\section*{Bounds on the surface cuprous concentration in pulse reversal}

\subsection*{Problem}

A copper electrode in a cupric solution is driven by potential-controlled pulse reversal at $T = 298\ \mathrm{K}$. Metal is deposited and dissolved through two elementary one-electron steps,
\begin{align}
\mathrm{Cu^{2+}} + e^- &\rightleftharpoons \mathrm{Cu^{+}} && \text{(step 1)},\\
\mathrm{Cu^{+}} + e^- &\rightleftharpoons \mathrm{Cu} && \text{(step 2)}.
\end{align}
The overpotential $\eta = E - E_{\mathrm{eq}}$ is measured from the potential at which both steps are in equilibrium, with the ohmic drop removed. Anodic currents are positive. The pulses have
\begin{equation}
\eta_{\mathrm d} = -120\ \mathrm{mV}\ \text{(deposition)},\qquad
\eta_{\mathrm s} = +60\ \mathrm{mV}\ \text{(dissolution)},
\end{equation}
and each lasts long enough for the surface to reach a steady state.

The kinetic data are assumed parameters of a model electrode: exchange current densities $i_1 = 0.5\ \mathrm{mA\,cm^{-2}}$ for step 1 and $i_2 = 10\ \mathrm{mA\,cm^{-2}}$ for step 2, a common cathodic symmetry factor $\beta = 0.5$, and an equilibrium surface concentration of $\mathrm{Cu^+}$ of $c_{\mathrm{eq}} = 0.4\ \mathrm{mol\,m^{-3}}$. The surface concentration of $\mathrm{Cu^{2+}}$ stays at its equilibrium value, the metal has unit activity, and each rate is of first order in the concentration of its reactant ion. No $\mathrm{Cu^+}$ leaves the surface for the solution or is consumed by a side reaction.

\begin{enumerate}
\item[(a)] Derive the steady ratio $x = c(\mathrm{Cu^+})/c_{\mathrm{eq}}$ as a function of $\eta$, and find its bounds for $i_2 > i_1$.
\item[(b)] Calculate the surface concentration of $\mathrm{Cu^+}$ in each half-cycle and compare it with the bounds.
\item[(c)] Calculate the total current density in each half-cycle.
\item[(d)] Find the deposition overpotential at which $x$ exceeds its lower bound by a fraction $\delta = 0.1$ of that bound.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Steady ratio and bounds.}
Let $f = F\eta/RT$. Under the stated premises the anodic current densities of the two steps are
\begin{align}
j_1 &= i_1\left[x\,e^{(1-\beta)f} - e^{-\beta f}\right],\\
j_2 &= i_2\left[e^{(1-\beta)f} - x\,e^{-\beta f}\right].
\end{align}
The factor $x$ stands in the oxidation term of step 1 and in the reduction term of step 2, because these two processes consume $\mathrm{Cu^+}$. At $f=0$ and $x=1$ both currents vanish.

Step 2 run anodically produces $\mathrm{Cu^+}$ at the rate $j_2/F$ per unit area, and step 1 run anodically consumes it at the rate $j_1/F$. With no other loss, a steady amount of $\mathrm{Cu^+}$ requires $j_1=j_2$. Multiplying this equality by $e^{\beta f}$ removes the symmetry factor:
\begin{equation}
i_1\left(x e^{f} - 1\right) = i_2\left(e^{f} - x\right).
\end{equation}
Collecting the terms in $x$ gives
\begin{equation}
x = \frac{i_1 + i_2 e^{f}}{i_2 + i_1 e^{f}} = \frac{r+u}{1+ru},
\qquad r = \frac{i_1}{i_2},\quad u = e^{f}.
\end{equation}
The distances from $r$ and from $1/r$ are
\begin{equation}
x - r = \frac{u(1-r^2)}{1+ru},\qquad
\frac1r - x = \frac{1-r^2}{r(1+ru)}.
\end{equation}
For $i_2>i_1$ we have $r<1$, so both distances are positive at every finite overpotential:
\begin{equation}
\frac{i_1}{i_2} < x < \frac{i_2}{i_1}.
\end{equation}
The first distance tends to zero for $u\to0$ (strong deposition), and the second for $u\to\infty$ (strong dissolution). No tighter bounds therefore hold for all $\eta$. Moreover,
\begin{equation}
\frac{dx}{du} = \frac{1-r^2}{(1+ru)^2} > 0,
\end{equation}
so $x$ rises steadily from the lower bound to the upper one as $\eta$ increases.

\paragraph{(b) Concentrations in the two half-cycles.}
Since $1\ \mathrm{C\,V} = 1\ \mathrm{J}$, the reduced overpotentials are pure numbers:
\begin{align}
f_{\mathrm d} &= -\frac{(96485\ \mathrm{C\,mol^{-1}})(0.120\ \mathrm{V})}{(8.314\ \mathrm{J\,mol^{-1}\,K^{-1}})(298\ \mathrm{K})} = -4.67,\\
f_{\mathrm s} &= \frac{(96485\ \mathrm{C\,mol^{-1}})(0.0600\ \mathrm{V})}{(8.314\ \mathrm{J\,mol^{-1}\,K^{-1}})(298\ \mathrm{K})} = 2.34.
\end{align}
Hence $u_{\mathrm d} = 0.00934$ and $u_{\mathrm s} = 10.3$. The exchange current densities give
\begin{equation}
r = \frac{0.5\ \mathrm{mA\,cm^{-2}}}{10\ \mathrm{mA\,cm^{-2}}} = 0.0500,
\qquad \frac1r = 20.
\end{equation}
The steady ratios follow from the formula in part (a):
\begin{equation}
x_{\mathrm d} = \frac{r+u_{\mathrm d}}{1+r u_{\mathrm d}} = 0.0593,\qquad
x_{\mathrm s} = \frac{r+u_{\mathrm s}}{1+r u_{\mathrm s}} = 6.85.
\end{equation}
Multiplication by $c_{\mathrm{eq}}$ gives the concentrations
\begin{align}
c_{\mathrm d} &= 0.0237\ \mathrm{mol\,m^{-3}}, & r\,c_{\mathrm{eq}} &= 0.0200\ \mathrm{mol\,m^{-3}},\\
c_{\mathrm s} &= 2.74\ \mathrm{mol\,m^{-3}}, & c_{\mathrm{eq}}/r &= 8\ \mathrm{mol\,m^{-3}}.
\end{align}
The right-hand column holds the lower and the upper bound. Both concentrations lie between them. From deposition to dissolution the concentration rises by the factor $x_{\mathrm s}/x_{\mathrm d} = 116$, which is below the largest possible factor $1/r^2 = 400$.

\paragraph{(c) Current densities.}
Each step transfers one electron, so the total current density is $i=j_1+j_2=2j_1$. From the steady ratio,
\begin{equation}
xu-1 = \frac{i_2(u^2-1)}{i_2+i_1u},
\end{equation}
and with $j_1 = i_1e^{-\beta f}(xu-1)$,
\begin{equation}
i = \frac{2 i_1 i_2\, e^{-\beta f}\left(e^{2f}-1\right)}{i_2+i_1e^{f}}.
\end{equation}
The sign of $i$ is that of $\eta$. The two pulses give
\begin{equation}
i_{\mathrm d} = -10.3\ \mathrm{mA\,cm^{-2}},\qquad
i_{\mathrm s} = 21.7\ \mathrm{mA\,cm^{-2}}.
\end{equation}
As a check on the deposition pulse, inserting $x_{\mathrm d}$ into the separate rate laws gives $j_1 = -5.17\ \mathrm{mA\,cm^{-2}}$ and $j_2 = -5.17\ \mathrm{mA\,cm^{-2}}$. The steps carry equal currents, as the steady state requires.

\paragraph{(d) Approach to the lower bound.}
Setting $x=(1+\delta)r$ in the expression for $x-r$ gives
\begin{equation}
\delta r(1+ru) = u(1-r^2)
\quad\Longrightarrow\quad
u_* = \frac{\delta r}{1-(1+\delta)r^2}.
\end{equation}
The denominator is positive for the present data, and $u_* = 0.00501$. The overpotential is therefore
\begin{equation}
\eta_* = \frac{RT}{F}\ln u_* = (25.7\ \mathrm{mV})\ln u_* = -136\ \mathrm{mV}.
\end{equation}
The deposition pulse is weaker than this. Since $x$ increases with $\eta$, $x_{\mathrm d}$ lies above its lower bound by more than the fraction $\delta$.

The same calculation covers dissolution. Replacing $u$ by $1/u$ turns $x$ into $1/x$, so
\begin{equation}
x(\eta)\,x(-\eta)=1.
\end{equation}
At $\eta=+136\ \mathrm{mV}$ the ratio is thus $x = 1/[(1+\delta)r] = 18.2$, below the upper bound by the factor $1+\delta$.

How closely does each of the two pulses approach its bound? The plot shows the steady ratio $x$ against $\eta$ at $T = 298\ \mathrm{K}$ for $i_1 = 0.5\ \mathrm{mA\,cm^{-2}}$ and $i_2 = 10\ \mathrm{mA\,cm^{-2}}$, with the deposition pulse marked at $\eta_{\mathrm d} = -120\ \mathrm{mV}$ and the dissolution pulse at $\eta_{\mathrm s} = +60\ \mathrm{mV}$. The deposition point lies just above the lower bound, where the curve is already flattening, whereas the dissolution point is still on the rising part, well below the upper bound.

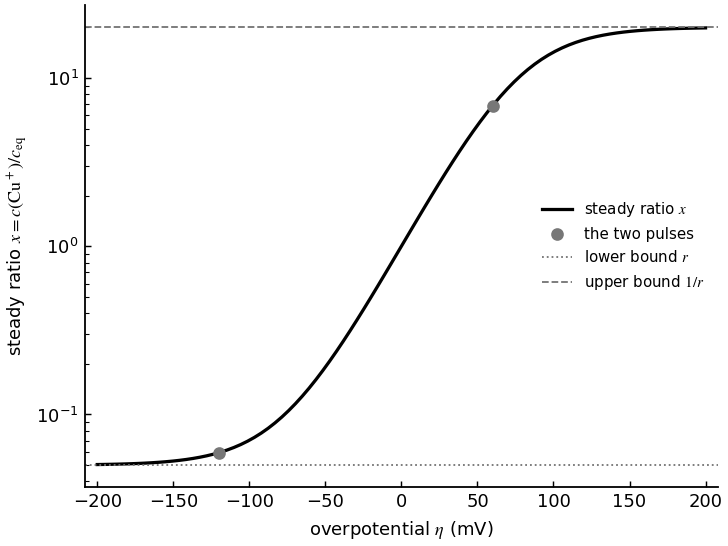

